\section*{Branciard's error trade-off relation}

\subsection*{Statement}

Let $A$ and $B$ be bounded self-adjoint operators of a system in the state $\rho$. An approximate joint measurement of them consists of a probe in a pure state $|\xi\rangle$ and two commuting bounded self-adjoint operators $\mathcal A$ and $\mathcal B$ on system and probe. These are the meters, whose measured values are reported as estimates of $A$ and $B$. They are taken in the Heisenberg picture, so they include any interaction with the probe. Averages refer to the state $\Omega=\rho\otimes|\xi\rangle\langle\xi|$, and $A$ stands for $A\otimes 1$. The root-mean-square error, the standard deviation and the commutator term are defined by
\begin{equation}\label{eq:defs}
\epsilon_A=\langle(\mathcal A-A)^2\rangle^{1/2},\qquad
\sigma_A=\langle(A-\langle A\rangle)^2\rangle^{1/2},\qquad
C=\tfrac12\,|\langle[A,B]\rangle|,
\end{equation}
and likewise $\epsilon_B$ and $\sigma_B$. By Robertson's inequality $\sigma_A\sigma_B\ge C$, the quantity $D=\sqrt{\sigma_A^2\sigma_B^2-C^2}$ is real.

\textbf{Branciard's relation.} Every such measurement satisfies
\begin{equation}\label{eq:main}
\epsilon_A^2\sigma_B^2+\sigma_A^2\epsilon_B^2
+2\epsilon_A\epsilon_B\sqrt{\sigma_A^2\sigma_B^2-C^2}\;\ge\;C^2 .
\end{equation}

\textbf{Corollary.} Relation \eqref{eq:main} implies Ozawa's relation
\begin{equation}\label{eq:ozawa}
\epsilon_A\epsilon_B+\epsilon_A\sigma_B+\sigma_A\epsilon_B\ge C .
\end{equation}

\textbf{Tightness.} For $C>0$ define $\varphi\in(0,\pi/2]$ by $\sin\varphi=C/(\sigma_A\sigma_B)$. Equality in \eqref{eq:main} holds on the arc
\begin{equation}\label{eq:arc}
\epsilon_A=\sigma_A\sin u,\qquad \epsilon_B=\sigma_B\sin(\varphi-u),\qquad 0\le u\le\varphi .
\end{equation}
If $\rho$ is pure, each point of this arc is attained by a projective measurement on the system.

\subsection*{Conventions for the proofs}

For $C=0$ relation \eqref{eq:main} holds because its left side is non-negative. Let therefore $C>0$, so that $\sigma_A$ and $\sigma_B$ are positive. The average of $[A,B]$ is imaginary, and reversing the signs of $B$ and $\mathcal B$ changes nothing in \eqref{eq:main}, so we take $\langle[A,B]\rangle=2iC$. Each observable and its meter are shifted by the same constant:
\begin{equation}
A_0=A-\langle A\rangle,\quad \mathcal A_0=\mathcal A-\langle A\rangle,\quad
B_0=B-\langle B\rangle,\quad \mathcal B_0=\mathcal B-\langle B\rangle .
\end{equation}
The shifts leave the errors and the commutators unchanged.

\subsection*{First derivation: angles in a real Hilbert space}

Let $|\Psi\rangle$ be a purification of $\Omega$, with all operators acting as the identity on the purifying system. Regard its Hilbert space as a real one with the scalar product $(v,w)=\mathrm{Re}\,\langle v|w\rangle$, which gives the same norm as the complex product. Define
\begin{equation}\label{eq:vectors}
a=\frac{A_0|\Psi\rangle}{\sigma_A},\quad
b=\frac{-iB_0|\Psi\rangle}{\sigma_B},\quad
m=\frac{\mathcal A_0|\Psi\rangle}{\sigma_A},\quad
n=\frac{-i\mathcal B_0|\Psi\rangle}{\sigma_B}.
\end{equation}
Then $a$ and $b$ are unit vectors, and the relative errors are distances:
\begin{equation}
x=\frac{\epsilon_A}{\sigma_A}=\|m-a\|,\qquad y=\frac{\epsilon_B}{\sigma_B}=\|n-b\| .
\end{equation}
For self-adjoint $P$ and $Q$ one has $\mathrm{Re}\,(-i\langle PQ\rangle)=\langle[P,Q]\rangle/(2i)$. Applied to the observables and to the meters, this gives
\begin{equation}\label{eq:products}
(a,b)=\sin\varphi,\qquad (m,n)=0 .
\end{equation}
Thus $a$ and $b$ enclose the angle $\pi/2-\varphi$, while their approximations are orthogonal. After division by $\sigma_A^2\sigma_B^2$, the claim \eqref{eq:main} reads
\begin{equation}\label{eq:F}
F(x,y)\equiv x^2+y^2+2xy\cos\varphi\ge\sin^2\varphi .
\end{equation}

If $m=0$ or $n=0$, then $x=1$ or $y=1$, and \eqref{eq:F} holds. Otherwise choose unit vectors $\hat m$ and $\hat n$ along $m$ and $n$, with signs such that the angle $\alpha$ between $a$ and $\hat m$ and the angle $\beta$ between $b$ and $\hat n$ lie in $[0,\pi/2]$. Writing $m=t\hat m$ with real $t$ gives
\begin{equation}\label{eq:distance}
x^2=t^2-2t\cos\alpha+1=(t-\cos\alpha)^2+\sin^2\alpha .
\end{equation}
Hence $x\ge\sin\alpha$, and in the same way $y\ge\sin\beta$.

Angles between unit vectors obey the triangle inequality of the sphere. Along the path $\hat m$, $a$, $b$, $\hat n$ it gives $\pi/2\le\alpha+(\pi/2-\varphi)+\beta$, that is,
\begin{equation}\label{eq:angles}
\alpha+\beta\ge\varphi .
\end{equation}
Put $u=\min(\alpha,\varphi)$. Then $\alpha\ge u$ and $\beta\ge\varphi-u\ge0$, so $x\ge\sin u$ and $y\ge\sin(\varphi-u)$. Since $\cos\varphi\ge0$, the function $F$ increases with each of its non-negative arguments. It can be written as $F=(y+x\cos\varphi)^2+x^2\sin^2\varphi$, and $\sin(\varphi-u)+\sin u\cos\varphi=\sin\varphi\cos u$. Therefore
\begin{equation}\label{eq:identity}
F(x,y)\ge F\bigl(\sin u,\sin(\varphi-u)\bigr)
=\sin^2\varphi\cos^2u+\sin^2u\sin^2\varphi=\sin^2\varphi ,
\end{equation}
which proves \eqref{eq:main}.

\subsection*{Second derivation: approximation by a normal operator}

For a bounded operator $T$ put $\|T\|_\Omega=\langle T^\dagger T\rangle^{1/2}$. This seminorm comes from a positive semidefinite sesquilinear form and so obeys the triangle inequality. With weights $p,q>0$, combine the observables into one non-Hermitian operator and the meters into another:
\begin{equation}
L=pA_0+iqB_0,\qquad M=p\mathcal A_0+iq\mathcal B_0,\qquad N=M-L .
\end{equation}
Multiplying out gives $L^\dagger L=p^2A_0^2+q^2B_0^2+ipq[A,B]$, and $LL^\dagger$ has the opposite sign in the last term. With $S=p^2\sigma_A^2+q^2\sigma_B^2$ it follows that
\begin{equation}\label{eq:Lnorms}
\|L\|_\Omega^2=S-2pqC,\qquad \|L^\dagger\|_\Omega^2=S+2pqC .
\end{equation}
Because the meters commute, $M$ is normal, and $\|M^\dagger\|_\Omega=\|M\|_\Omega$. For $N=p(\mathcal A-A)+iq(\mathcal B-B)$ the commutator terms cancel in the sum $N^\dagger N+NN^\dagger$, so
\begin{equation}\label{eq:Nnorms}
\|N\|_\Omega^2+\|N^\dagger\|_\Omega^2=2\,(p^2\epsilon_A^2+q^2\epsilon_B^2).
\end{equation}

Two uses of the triangle inequality give
\begin{equation}\label{eq:chain}
\|L^\dagger\|_\Omega\le\|M^\dagger\|_\Omega+\|N^\dagger\|_\Omega
=\|M\|_\Omega+\|N^\dagger\|_\Omega
\le\|L\|_\Omega+\|N\|_\Omega+\|N^\dagger\|_\Omega .
\end{equation}
The square of a sum of two real numbers is at most twice the sum of their squares, so \eqref{eq:Nnorms} bounds $(\|N\|_\Omega+\|N^\dagger\|_\Omega)^2$ by $4(p^2\epsilon_A^2+q^2\epsilon_B^2)$. Inserting \eqref{eq:Lnorms} into \eqref{eq:chain} then yields, for all positive weights,
\begin{equation}\label{eq:weighted}
p^2\epsilon_A^2+q^2\epsilon_B^2\ge\tfrac14\Bigl(\sqrt{S+2pqC}-\sqrt{S-2pqC}\Bigr)^2 .
\end{equation}

Now choose, for any $r>0$,
\begin{equation}
p^2=\sigma_B^2+Dr,\qquad q^2=\sigma_A^2+D/r .
\end{equation}
For these weights
\begin{equation}
\begin{aligned}
S&=2\sigma_A^2\sigma_B^2+D\,(r\sigma_A^2+\sigma_B^2/r),\\
p^2q^2&=\sigma_A^2\sigma_B^2+D^2+D\,(r\sigma_A^2+\sigma_B^2/r).
\end{aligned}
\end{equation}
Subtraction gives $S=p^2q^2+C^2$, and hence $S\pm2pqC=(pq\pm C)^2$. Since $pq\ge\sigma_A\sigma_B\ge C$, the two roots in \eqref{eq:weighted} are $pq+C$ and $pq-C$, and the right side equals $C^2$:
\begin{equation}
\epsilon_A^2\sigma_B^2+\sigma_A^2\epsilon_B^2+D\,\bigl(r\epsilon_A^2+\epsilon_B^2/r\bigr)\ge C^2 .
\end{equation}
The infimum of the bracket over $r$ is $2\epsilon_A\epsilon_B$. It is reached at $r=\epsilon_B/\epsilon_A$ if both errors are positive, and is approached as $r\to0$ or $r\to\infty$ if one vanishes. Taking the infimum proves \eqref{eq:main}.

\subsection*{Proof of the corollary and of tightness}

Since $D\le\sigma_A\sigma_B$, the left side of \eqref{eq:main} is at most $(\epsilon_A\sigma_B+\sigma_A\epsilon_B)^2$. Hence $\epsilon_A\sigma_B+\sigma_A\epsilon_B\ge C$, and adding $\epsilon_A\epsilon_B\ge0$ gives \eqref{eq:ozawa}.

Equality in \eqref{eq:F} requires $x\le\sin\varphi$, so $x=\sin u$ with $0\le u\le\varphi$. By \eqref{eq:identity} and the strict increase of $F$ with $y$, it then fixes $y=\sin(\varphi-u)$. This is the arc \eqref{eq:arc}.

To attain it, let $\rho=|\psi\rangle\langle\psi|$, omit the probe and set $|\Psi\rangle=|\psi\rangle$. Write $b=a\sin\varphi+e\cos\varphi$ with a unit vector $e$ satisfying $(a,e)=0$; for $\varphi=\pi/2$ take $e=ia$. Because $\langle A_0\rangle=\langle B_0\rangle=0$, both $a$ and $e$ are orthogonal to $\psi$ in the complex product. Choose
\begin{equation}
m=\cos u\,(a\cos u-e\sin u),\qquad n=\cos(\varphi-u)\,(a\sin u+e\cos u).
\end{equation}
These vectors satisfy $(m,n)=0$, $\|m-a\|=\sin u$ and $\|n-b\|=\sin(\varphi-u)$.

As $\mathrm{Im}\,\langle m|in\rangle=(m,n)=0$, all complex scalar products among $\psi$, $m$ and $in$ are real. The Gram--Schmidt procedure therefore gives an orthonormal basis $|f_j\rangle$ of their span in which they have real components $\psi_j$, $m_j$ and $(in)_j$. A real rotation of this basis makes every $\psi_j$ non-zero. The operators
\begin{equation}
\mathcal A_0=\sigma_A\sum_j\frac{m_j}{\psi_j}\,|f_j\rangle\langle f_j|,\qquad
\mathcal B_0=\sigma_B\sum_j\frac{(in)_j}{\psi_j}\,|f_j\rangle\langle f_j|
\end{equation}
are self-adjoint, commute, and reproduce $m$ and $n$ through \eqref{eq:vectors}. The projective measurement formed by the $|f_j\rangle\langle f_j|$ and the projector on their orthogonal complement thus has the errors \eqref{eq:arc}.

\subsection*{Photon polarisation}

Let $X$, $Y$, $Z$ denote the Pauli operators $\sigma_x$, $\sigma_y$, $\sigma_z$ of a photon's polarisation, with $Z|H\rangle=|H\rangle$, $X|H\rangle=|V\rangle$ and $Y|H\rangle=i|V\rangle$. Take $A=X$, $B=Y$ and the state $|H\rangle$. From $[X,Y]=2iZ$ one finds $\sigma_A=\sigma_B=C=1$, so $D=0$, $\varphi=\pi/2$, and \eqref{eq:main} becomes
\begin{equation}\label{eq:circle}
\epsilon_A^2+\epsilon_B^2\ge1 .
\end{equation}

Measure $W=X\cos u+Y\sin u$ with $0\le u\le\pi/2$, and for the outcome $w=\pm1$ report $w\cos u$ for $X$ and $w\sin u$ for $Y$. The meters are $\mathcal A=W\cos u$ and $\mathcal B=W\sin u$. Since $W|H\rangle=e^{iu}|V\rangle$,
\begin{equation}
\epsilon_A=|e^{iu}\cos u-1|=\sin u,\qquad \epsilon_B=|e^{iu}\sin u-i|=\cos u ,
\end{equation}
which traces the whole boundary of \eqref{eq:circle}. The product $\epsilon_A\epsilon_B=\tfrac12\sin2u$ stays below $C$, so Robertson's inequality does not carry over from standard deviations to errors.

For equal errors $\epsilon$, the smallest attainable value is $1/\sqrt2=0.707$. Ozawa's relation reads $\epsilon^2+2\epsilon\ge1$ and admits values down to $\sqrt2-1=0.414$, so it is not tight for this state.

\subsection*{What each route assumes}

\textbf{Both routes} use the definitions \eqref{eq:defs} and bounded self-adjoint operators, for which all products and averages exist. The commutativity of the meters enters each through the single condition $\langle[\mathcal A,\mathcal B]\rangle=0$. Relation \eqref{eq:main} therefore holds for any bounded self-adjoint pair with this property. Neither route requires unbiased meters, $\langle\mathcal A\rangle=\langle A\rangle$, or restricts their spectra.

\textbf{The first route} represents the state by a vector, through purification if it is mixed, and divides by $\sigma_A$ and $\sigma_B$. It keeps the real part of the scalar product, turns commutativity into the orthogonality in \eqref{eq:products}, and rests on the triangle inequality for angles. It yields the angle bound \eqref{eq:angles} and the vectors from which the optimal meters are built.

\textbf{The second route} treats the state as a positive linear functional on operators and so covers mixed states without purification. It turns commutativity into $\|M^\dagger\|_\Omega=\|M\|_\Omega$, and rests on the triangle inequality for the seminorm and on Robertson's inequality. It yields the bound \eqref{eq:weighted} on every positively weighted sum of squared errors.

\textbf{Tightness} uses two further premises, a pure state and a free choice of the reported values. The photon shows that equality in \eqref{eq:main} need not be attainable for a mixed state, here one with $C=0$, or with restricted reported values. For the unpolarised state, $C=0$ and $\sigma_A=\sigma_B=D=1$, so equality in \eqref{eq:main} would need $\epsilon_A=\epsilon_B=0$. The meters would then act as $X$ and $Y$ on every vector $|\chi\rangle\otimes|\xi\rangle$, with $|\chi\rangle$ any polarisation, and could not commute.

For the state $|H\rangle$ with reported values restricted to $\pm1$, the vectors $m$ and $n$ have unit length. Then \eqref{eq:distance} gives $\epsilon_A^2\ge2-2\cos\alpha$, and likewise $\epsilon_B^2\ge2-2\cos\beta$. By \eqref{eq:angles}, $\cos\alpha+\cos\beta\le2\cos\frac{\alpha+\beta}{2}\le\sqrt2$. Hence $\epsilon_A^2+\epsilon_B^2\ge4-2\sqrt2=1.17$, which lies above the bound \eqref{eq:circle}.

The angle bound \eqref{eq:angles} thus gives two boundaries for $A=X$ and $B=Y$ in the state $|H\rangle$, where $\sigma_A=\sigma_B=C=1$: the quarter circle of \eqref{eq:circle} for freely chosen reported values, and the curve $\epsilon_A^2=2-2\cos\alpha$, $\epsilon_B^2=2-2\sin\alpha$ for the values $\pm1$. The figure shows both as lower bounds on $\epsilon_B$ against $\epsilon_A$, together with Ozawa's bound \eqref{eq:ozawa}, which meets the quarter circle only at its ends and between them admits errors that no measurement attains. The restriction to $\pm1$ costs most when one error vanishes, since the other must then be at least $\sqrt2$ instead of $1$.

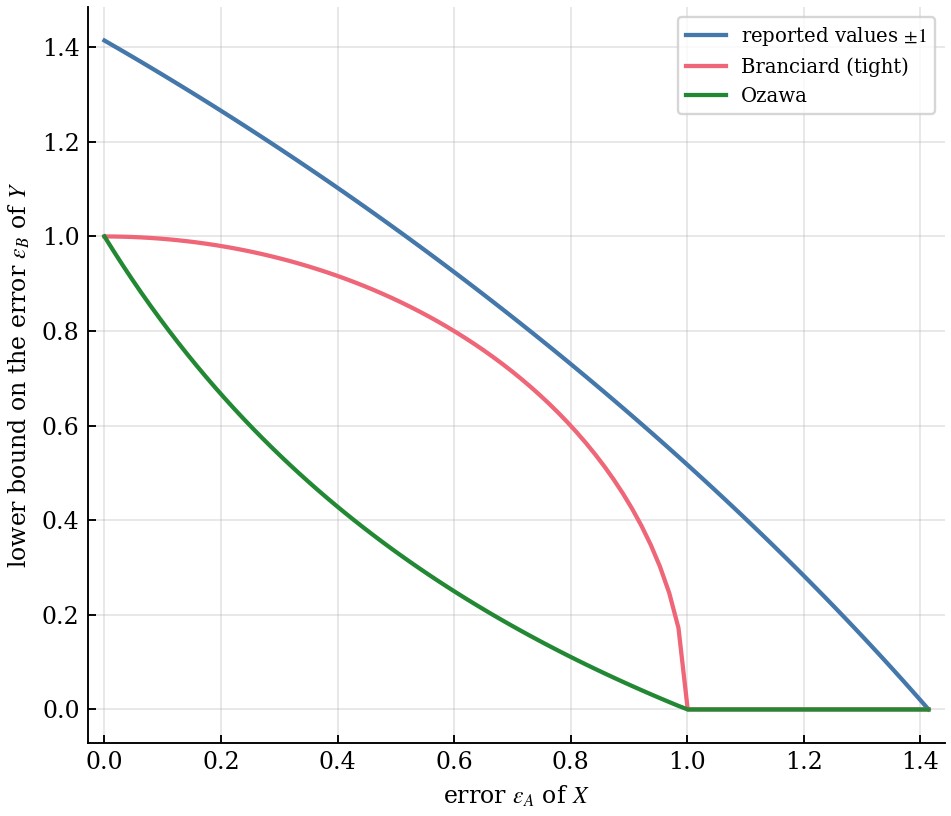

